# Why does the random Coulomb displacement in a thin electron beam grow as the cube of the current?

A parallel electron beam with a Gaussian profile of radius $r$ carries a current $I$ at voltage $V$ through a field-free drift of length $L$. The mean axial gap between electrons is much larger than $r$, and each electron is pushed sideways by its randomly placed neighbours. A mean space-charge force is proportional to $I$, and a sum of independent kicks of finite variance has an rms width proportional to $\sqrt I$. How, then, can the width of the displacement be proportional to $I^3rL^2/V^{5/2}$? What are the coefficient and the conditions, and how large is the effect for 1 nA at 100 kV?

## Answer

A neighbour at an axial distance $|z|\gg r$ exerts a transverse force of order $r/|z|^3$ times $e^2/(4\pi\varepsilon_0)$: two inverse powers come from Coulomb's law and one from projecting the force on the transverse plane. All axial distances scale as the inverse of the current, so the transverse forces scale as its cube. The steps below turn this argument into a probability distribution, a width with its coefficient, and a bound on the error of the thin-beam limit.

### 1. Premises and notation

SI units are used. The electron has mass $m$ and charge $-e$, and $C=e^2/(4\pi\varepsilon_0)$. Bold symbols are two-dimensional vectors perpendicular to the beam axis $z$, and the same letter in light type is the length of the vector.

1. **Beam.** The electrons are classical point charges in free space. Their unperturbed paths are straight lines parallel to the axis, all with the speed $v$ that belongs to the kinetic energy $eV$. The beam extends without end in both directions, and the displacement is accumulated over a stretch of length $L$.

2. **Random arrival.** The electrons cross a fixed plane as a Poisson process of rate $I/e$. At one instant in the laboratory their axial positions are therefore a Poisson process with line density $q=I/(ev)$.

3. **Profile.** The transverse positions $\boldsymbol\rho$ are independent of each other and of the axial positions. Their probability density is $\exp(-\rho^2/2r^2)/(2\pi r^2)$, so $r$ is the standard deviation of each transverse coordinate.

4. **Frozen drift.** The forces are evaluated with every electron on its unperturbed path. The displacement is thus calculated to first order in the Coulomb interaction.

5. **Pencil beam.** The beam is thin compared with the mean gap: $qr\ll1$.

Single out a test electron at $z=0$ with transverse position $\boldsymbol\rho_0$, and call it the axial electron when $\boldsymbol\rho_0=0$. Disjoint intervals of a Poisson process are independent, so fixing the test electron leaves the others a Poisson process of the same density. The transverse offset of the test electron from neighbour $j$ is $\mathbf s_j=\boldsymbol\rho_0-\boldsymbol\rho_j$. Angle brackets denote the average over one such offset, and $\mathrm E$ denotes the average over whole configurations.

The Lorentz factor is $\gamma=1+eV/(mc^2)$. The momentum per unit mass, $u=\gamma v$, obeys $u^2=c^2(\gamma-1)(\gamma+1)$, which gives

$$u^2=\frac{2e}{m}\,V^*,\qquad V^*=V\left(1+\frac{eV}{2mc^2}\right).\tag{1}$$

The relativistically corrected voltage $V^*$ tends to $V$ for $eV\ll mc^2$.

### 2. The displacement in one frozen configuration

In the frame that moves with the beam, the unperturbed electrons are at rest and their interaction is electrostatic. Axial gaps in this frame are longer than in the laboratory by the factor $\gamma$, and the drift lasts for the proper time of the test electron. The line density and the duration are therefore

$$\lambda=\frac q\gamma=\frac{I}{eu},\qquad \tau=\frac{L}{\gamma v}=\frac Lu .\tag{2}$$

From here on $z_j$ is the axial position of neighbour $j$ in this rest frame, and its distance from the test electron is $y_j=(s_j^2+z_j^2)^{1/2}$. It repels the test electron with a force of magnitude $C/y_j^2$, whose transverse part is $C\mathbf s_j/y_j^3$.

By premise 4 the force is constant during the drift. The velocity it produces is of first order in $C$, so Newton's law applies in the rest frame to this order, and the displacement is half the force times $\tau^2/m$. Transverse lengths are unchanged by a boost along the axis. The laboratory displacement at the end of the drift is then

$$\boldsymbol\Delta=A\sum_j\frac{\mathbf s_j}{y_j^3},\qquad A=\frac{1}{2}\frac{C\tau^2}{m}=\frac{e^2L^2}{8\pi\varepsilon_0mu^2}.\tag{3}$$

The constant $A$ has the dimension of a volume. Because the path is a parabola, the change of slope at the exit is $2\boldsymbol\Delta/L$, and every result for the displacement carries over to the angle with this factor.

The sum converges absolutely with probability one. A finite number of neighbours lie within any range $|z|<Z$, and the expected total magnitude of the terms from outside that range is at most $2\lambda A\langle s\rangle\int_Z^\infty z^{-3}dz=\lambda A\langle s\rangle/Z^2$.

### 3. Why neither $I$ nor $\sqrt I$ sets the width

Campbell's theorem gives the mean and the variance of a sum over a Poisson process as the density times the integral of one term and of its square. For the mean of (3) it gives

$$\mathrm E\,\boldsymbol\Delta=\lambda A\left\langle\int_{-\infty}^{\infty}\frac{\mathbf s\,dz}{(s^2+z^2)^{3/2}}\right\rangle=2\lambda A\left\langle\frac{\mathbf s}{s^2}\right\rangle .$$

This is the space-charge displacement, which is linear in $I$ and vanishes for the axial electron by symmetry. The part of the integral from $|z|<Z$ is the fraction $Z/(s^2+Z^2)^{1/2}$ of the whole, so half of the mean comes from neighbours with $|z|<s/\sqrt3$. The probability of having such a neighbour is at most their expected number, $2\lambda\langle s\rangle/\sqrt3$, which is of order $\lambda r$. In a pencil beam, half of the mean is thus supplied by a small minority of the configurations.

For the variance of the axial electron the theorem gives

$$\mathrm E\,\Delta^2=\lambda A^2\left\langle\int_{-\infty}^{\infty}\frac{s^2\,dz}{(s^2+z^2)^3}\right\rangle=\frac{3\pi}{8}\lambda A^2\left\langle s^{-3}\right\rangle .$$

At each $s$, the part of the integral from $|z|<s$ is the fraction $\tfrac12+4/(3\pi)$ of the whole, which is more than nine tenths. The probability of having such a neighbour is at most $2\lambda\langle s\rangle$, again of order $\lambda r$. The variance, like the mean, thus comes from rare close neighbours and does not set the typical width in a pencil beam. For the Gaussian profile it is infinite, because the probability density of $s$ is proportional to $s$ near zero and $\langle s^{-3}\rangle$ diverges. The width will therefore be defined by a quantile of the distribution.

### 4. The characteristic function

Define $\varphi(\mathbf k)=\mathrm E\exp(i\mathbf k\cdot\boldsymbol\Delta)$. First keep the neighbours in an axial window of length $\ell$ centred on the test electron. Their number $n$ has a Poisson distribution with mean $\lambda\ell$, and for given $n$ they are independent and uniformly distributed in the window. Each one contributes the factor

$$\chi=\frac1\ell\int_{-\ell/2}^{\ell/2}dz\,\left\langle e^{iA\mathbf k\cdot\mathbf s/y^3}\right\rangle .$$

Averaging over $n$ sums an exponential series:

$$\sum_{n=0}^\infty e^{-\lambda\ell}\frac{(\lambda\ell)^n}{n!}\chi^n=e^{-\lambda\ell(1-\chi)} .$$

Letting $\ell\to\infty$ gives

$$\varphi=e^{-\Psi},\qquad \Psi(\mathbf k)=\lambda\int_{-\infty}^{\infty}dz\,\left\langle1-\exp\frac{iA\,\mathbf k\cdot\mathbf s}{(s^2+z^2)^{3/2}}\right\rangle .\tag{4}$$

Equation (4) rests on premises 1 to 4 and holds for any value of $\lambda r$.

### 5. The pencil limit and a bound on its error

The pencil limit replaces the distance $y_j$ in (3) by $|z_j|$. To find the error of this replacement, describe each neighbour by the pair $(\mathbf s,y)$, since its term in (3) is fixed by that pair.

At given $\mathbf s$, a distance $y>s$ corresponds to the two positions $z=\pm(y^2-s^2)^{1/2}$. The density of neighbours per unit $y$ is consequently

$$\nu(y)=\frac{2\lambda y}{\sqrt{y^2-s^2}}\quad\text{for }y>s,$$

and zero for $y<s$. In the pencil limit it is $\nu_0(y)=2\lambda$ for all $y>0$.

Both densities contain a common part, equal to $2\lambda$ on $y>s$. The pencil density has a surplus on $0<y<s$, with integral $2\lambda s$. The full density has a surplus on $y>s$, with integral

$$2\lambda\int_s^\infty\left(\frac{y}{\sqrt{y^2-s^2}}-1\right)dy=2\lambda\left[\sqrt{y^2-s^2}-y\right]_s^\infty=2\lambda s .$$

A Poisson process whose density is a sum of two parts is the union of two independent Poisson processes. Each model therefore consists of the common process together with an independent surplus process, and in each model the expected number of surplus neighbours is

$$\delta=2\lambda\langle s\rangle .$$

With probability $e^{-\delta}$ the surplus process is empty, and the displacement then has the same distribution in both models. The probability of any event concerning $\boldsymbol\Delta$ is thus a term shared by the two models plus a term between $0$ and $1-e^{-\delta}$. Writing $P$ for the probability from (3) and $P_0$ for its pencil limit,

$$|P-P_0|\le1-e^{-\delta}\le\delta .\tag{5}$$

For the axial electron $\langle s\rangle=\sqrt{\pi/2}\,r$, so

$$\delta=\sqrt{2\pi}\,\lambda r .\tag{6}$$

For a test electron drawn at random from the beam, each component of $\mathbf s$ has variance $2r^2$, and averaging (5) over $\boldsymbol\rho_0$ gives the bound $2\sqrt\pi\,\lambda r$. Since $\lambda\le q$, premise 5 makes both bounds small.

### 6. The axial integral and the index 1/3

In the pencil limit the two sides of the test electron contribute equally, and (4) becomes

$$\Psi(\mathbf k)=2\lambda\left\langle\int_0^\infty\left(1-e^{ia/y^3}\right)dy\right\rangle,\qquad a=A\,\mathbf k\cdot\mathbf s .$$

Consider first the same integral with a real decaying exponential, $p>0$. Substituting $t=p/y^3$ and integrating by parts gives

$$\int_0^\infty\left(1-e^{-p/y^3}\right)dy=\frac{p^{1/3}}3\int_0^\infty\frac{1-e^{-t}}{t^{4/3}}\,dt=p^{1/3}\int_0^\infty t^{-1/3}e^{-t}dt=\Gamma(\tfrac23)\,p^{1/3}.$$

Both sides are analytic for $\operatorname{Re}p>0$, with the principal cube root, so the identity holds throughout that half-plane. For $\operatorname{Re}p\ge0$ the modulus of the integrand exceeds neither two nor $|p|/y^3$, and dominated convergence extends the identity to the imaginary axis. Setting $p=-ia$ gives $p^{1/3}=|a|^{1/3}\exp(-\tfrac{i\pi}6\operatorname{sgn}a)$, and hence

$$\Psi(\mathbf k)=\Gamma(\tfrac23)\,\lambda A^{1/3}\left\langle|\mathbf k\cdot\mathbf s|^{1/3}\left(\sqrt3-i\operatorname{sgn}(\mathbf k\cdot\mathbf s)\right)\right\rangle .\tag{7}$$

For every $b>0$ this exponent satisfies $\Psi(b\mathbf k)=b^{1/3}\Psi(\mathbf k)$. The sum of $N$ independent copies of $\boldsymbol\Delta$ therefore has the characteristic function

$$\varphi(\mathbf k)^N=e^{-N\Psi(\mathbf k)}=\varphi(N^3\mathbf k),$$

which is that of $N^3\boldsymbol\Delta$. A law for which the sum of $N$ copies is distributed as $N^{1/\alpha}$ times one copy is called strictly stable with index $\alpha$. The displacement, and with it the transverse force, is thus **strictly stable with index 1/3**.

The cubic law follows from this property. A beam of current $NI$ is the union of $N$ independent beams of current $I$, and their forces on the test electron add. Multiplying the current by $N$ therefore stretches the whole distribution of the displacement by $N^3$.

The other parameters can be extracted by writing $y_j=\zeta_j/\lambda$ and $\mathbf s_j=r\boldsymbol\xi_j$:

$$\boldsymbol\Delta=A\lambda^3r\sum_j\frac{\boldsymbol\xi_j}{\zeta_j^3}.\tag{8}$$

Here the $\zeta_j$ form a Poisson process of density two on the positive half-line, and the $\boldsymbol\xi_j$ are Gaussian with unit variance per component and mean $\boldsymbol\rho_0/r$. The distribution of the sum is fixed by $\boldsymbol\rho_0/r$, and after an average over the beam profile it contains no parameter. Every quantile of $\Delta$ is consequently a pure number times $A\lambda^3r$, both at a fixed $\boldsymbol\rho_0/r$ and for the beam as a whole. The next two sections find that number for the axial electron.

### 7. The scale for the axial electron

For $\boldsymbol\rho_0=0$ the offsets $\mathbf s$ and $-\mathbf s$ are equally probable, so the imaginary part of (7) averages to zero. The component of $\mathbf s$ along $\mathbf k$ is Gaussian with standard deviation $r$. With the substitution $t=\xi^2/2$,

$$\left\langle|\mathbf k\cdot\mathbf s|^{1/3}\right\rangle=(kr)^{1/3}\sqrt{\frac2\pi}\int_0^\infty\xi^{1/3}e^{-\xi^2/2}d\xi=(kr)^{1/3}\,\frac{2^{1/6}\,\Gamma(\tfrac23)}{\sqrt\pi}.$$

Equation (7) now reads $\Psi=c_1\lambda(Akr)^{1/3}$, with

$$c_1=\frac{2^{1/6}\sqrt3\;\Gamma(\tfrac23)^2}{\sqrt\pi}=2^{5/6}\,\Gamma(\tfrac56).$$

The second form follows by eliminating $\Gamma(\tfrac13)$ between the reflection formula $\Gamma(\tfrac13)\Gamma(\tfrac23)=2\pi/\sqrt3$ and the duplication formula $\Gamma(\tfrac13)\Gamma(\tfrac56)=2^{1/3}\sqrt\pi\,\Gamma(\tfrac23)$. The characteristic function is isotropic and contains a single length $w$:

$$\varphi(k)=\exp\left[-(kw)^{1/3}\right],\qquad w=2^{5/2}\,\Gamma(\tfrac56)^3\,A\lambda^3r .\tag{9}$$

The numerical factor in $w$ is 8.136.

### 8. From the scale to a width

Define the width $d_{50}$ as the diameter of the circle, centred on the unperturbed position, that contains half of the probability. A disc of radius $R$ has the Fourier transform $2\pi RJ_1(kR)/k$, where $J_1$ is the Bessel function. Fourier inversion gives the probability inside the disc as

$$P_0(\Delta<R)=\int\frac{d^2k}{(2\pi)^2}\,\varphi(k)\,\frac{2\pi RJ_1(kR)}{k}=R\int_0^\infty J_1(kR)\,\varphi(k)\,dk .$$

Put $x=R/w$ and $t=kR$, and use $\int_0^\infty J_1(t)\,dt=1$. The probability outside the disc is then

$$T(x)=\int_0^\infty J_1(t)\left[1-e^{-(t/x)^{1/3}}\right]dt .\tag{10}$$

To remove the oscillation, write $J_1$ on the real axis as the real part of the Hankel function $H_1^{(1)}$ and turn the path to $t=i\eta$. In the first quadrant the bracket is analytic and its modulus is at most two, while $H_1^{(1)}$ behaves as $t^{-1/2}e^{it}$ at large $|t|$, so the large arc vanishes by Jordan's lemma. Near the origin the integrand is of order $|t|^{-2/3}$, so the small arc vanishes too. With $H_1^{(1)}(i\eta)=-(2/\pi)K_1(\eta)$, where $K_1$ is the modified Bessel function,

$$T(x)=\frac2\pi\int_0^\infty K_1(\eta)\,\operatorname{Im}\left[1-\exp\left(-e^{i\pi/6}(\eta/x)^{1/3}\right)\right]d\eta .$$

The exponential may be expanded and integrated term by term, because the sum of the moduli is bounded by the integrable function $K_1(\eta)\,[\exp((\eta/x)^{1/3})-1]$. Each term is an instance of the Mellin integral

$$\int_0^\infty K_1(\eta)\,\eta^{\mu}\,d\eta=2^{\mu-1}\,\Gamma\!\left(\frac\mu2\right)\Gamma\!\left(1+\frac\mu2\right),\qquad\mu>0,$$

with $\mu=n/3$. The result is a series that converges for all $x>0$:

$$T(x)=\frac1\pi\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n!}\,\sin\frac{n\pi}6\;\Gamma\!\left(\frac n6\right)\Gamma\!\left(1+\frac n6\right)\left(\frac2x\right)^{n/3}.\tag{11}$$

Solving $T(x_{50})=1/2$ gives $x_{50}$ = 3.395, and the width is $d_{50}=2x_{50}w$. The circle that holds nine tenths of the probability follows from $T(x_{90})=1/10$, which gives $x_{90}$ = 953. Its diameter $d_{90}$ is 281 times $d_{50}$.

**The tail.** For large $x$ the first term of (11) dominates. Using $\Gamma(\tfrac16)\Gamma(\tfrac56)=2\pi$ and then (9),

$$T\simeq\frac{\Gamma(\tfrac76)}{\Gamma(\tfrac56)}\left(\frac{2w}{R}\right)^{1/3}=2^{7/6}\,\Gamma(\tfrac76)\,\lambda\left(\frac{Ar}{R}\right)^{1/3}.\tag{12}$$

This expression can be checked by counting neighbours. A single neighbour produces a displacement greater than $R$ if $|z|<(As/R)^{1/3}$. The expected number of such neighbours is $2\lambda(A/R)^{1/3}\langle s^{1/3}\rangle$, and the Gaussian profile has $\langle s^{1/3}\rangle=2^{1/6}\Gamma(\tfrac76)r^{1/3}$. Their product equals (12), so the far tail is the probability of having one close neighbour. The probability of exceeding a fixed radius $R\gg w$ is therefore linear in the current, while the width is cubic in it.

### 9. The result and its range of validity

Equations (2) and (3) give the dimensionless combination in (8), and (1) expresses it through the voltage:

$$A\lambda^3=\frac{I^3L^2}{8\pi\varepsilon_0\,m\,e\,u^5}=\frac{m^{3/2}\,I^3L^2}{2^{5/2}\,8\pi\varepsilon_0\,e^{7/2}\,(V^*)^{5/2}} .$$

Three of the five powers of $u$ come from the cube of the line density, and two from the square of the drift time. On insertion in (9) the factors $2^{5/2}$ cancel, and the width for the axial electron is

$$\boxed{\,d_{50}=\kappa\,\frac{m^{3/2}}{\varepsilon_0\,e^{7/2}}\;\frac{I^3\,r\,L^2}{(V^*)^{5/2}},\qquad\kappa=\frac{x_{50}\,\Gamma(\tfrac56)^3}{4\pi}\,}\tag{13}$$

with $\kappa$ = 0.389. For $eV\ll mc^2$ one has $\lambda\to q$ and $V^*\to V$, so the width scales as $q^3rL^2/V$, that is, as $I^3rL^2/V^{5/2}$. At fixed current, voltage and length it is proportional to the radius, because narrowing the beam turns the forces towards the axis while leaving the axial gaps unchanged.

Equation (13) rests on premises 1 to 5, and (5) turns premise 5 into an error interval. For the frozen sum (3), the probability outside the radius $xw$ lies between $T(x)-\delta$ and $T(x)+\delta$. For $\delta<1/2$ its half-probability diameter therefore lies between $2x_-w$ and $2x_+w$, where

$$T(x_\mp)=\tfrac12\pm\delta .\tag{14}$$

Premise 4 can be checked for consistency pair by pair. Two electrons at distance $y$ each move by $A/y^2$ along the line that joins them, so their mutual force changes their separation by the fraction $2(A/y^3)$. This fraction exceeds a chosen tolerance $\theta$ when $y<y_\theta=2^{1/3}(A/\theta)^{1/3}$. Such a neighbour has $|z|<y_\theta$, so the probability of having one is at most

$$P_\theta=2\lambda y_\theta=2^{4/3}\left(\frac{A\lambda^3}{\theta}\right)^{1/3}.\tag{15}$$

The two small parameters of the derivation are thus $\lambda r$, for the pencil limit, and $A\lambda^3$, for the frozen drift.

### 10. Numerical illustration

Take a Gaussian beam with $I$ = 1 nA and $V$ = 100 kV. For the model drift, assume a radius $r$ = 20 µm and a length $L$ = 0.5 m. The values below belong to this model.

| Quantity | Value |
|---|---|
| Lorentz factor $\gamma$ | 1.196 |
| Corrected voltage $V^*$ | 110 kV |
| Laboratory line density $q$ | 38.0 per metre |
| Mean laboratory gap $1/q$ | 26.3 mm |
| Rest-frame line density $\lambda$ | 31.8 per metre |
| Proper drift time $\tau$ | 2.54 ns |
| Pencil parameter $qr$ | 7.60 × 10⁻⁴ |
| Frozen-drift parameter $A\lambda^3$ | 2.63 × 10⁻¹¹ |
| Scale $w$ from (9) | 0.00427 pm |

Both parameters are less than a thousandth. By (6), the pencil limit changes any probability for the axial electron by at most $\delta$ = 0.00159. By (15), the probability of a neighbour whose separation changes by more than the fraction $\theta$ = 0.01 is at most 0.00348.

Equation (13) gives

**$d_{50}$ = 0.0290 pm,**

which is 1.45 × 10⁻⁹ times the beam radius. By (14), the width of the frozen sum without the pencil limit lies between 0.0286 pm and 0.0294 pm. Putting $V$ in place of $V^*$ would overstate the width by the factor $(V^*/V)^{5/2}$ = 1.26.

The circle that holds nine tenths of the probability has the diameter $d_{90}$ = 8.14 pm. For a radius $R$ = 1 nm, the series (11) gives a probability of 0.0167 that the axial electron lands outside it, and the single-neighbour term (12) gives 0.0168. In this model, half of the axial electrons thus stay within a circle less than a tenth of a picometre across, while more than one in a hundred are displaced by more than 1 nm.

A long straight tail of slope $-1/3$ dominates the logarithmic plot of the probability that the axial electron lands outside $R$, drawn from (11) for 1 nA and 2 nA at $V$ = 100 kV, $r$ = 20 µm and $L$ = 0.5 m. Doubling the current shifts the whole curve to the right by the factor $2^3=8$, yet raises the tail only by the factor 2. The single-neighbour term (12), shown for 1 nA, merges with the series far beyond the median radius $d_{50}/2$ and overstates the probability at small radii.

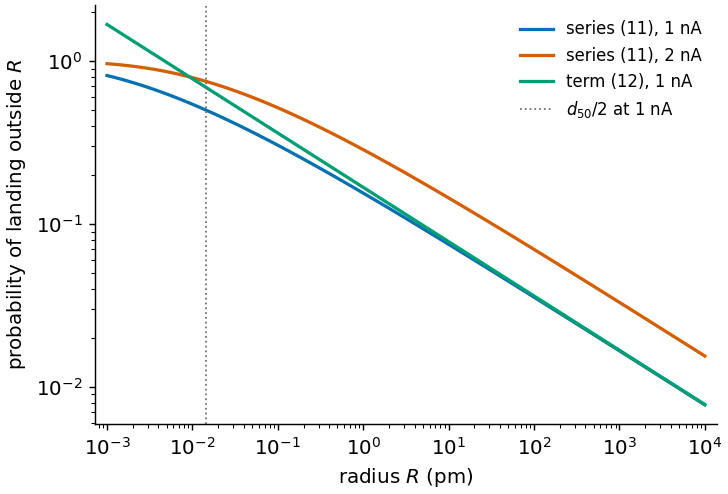

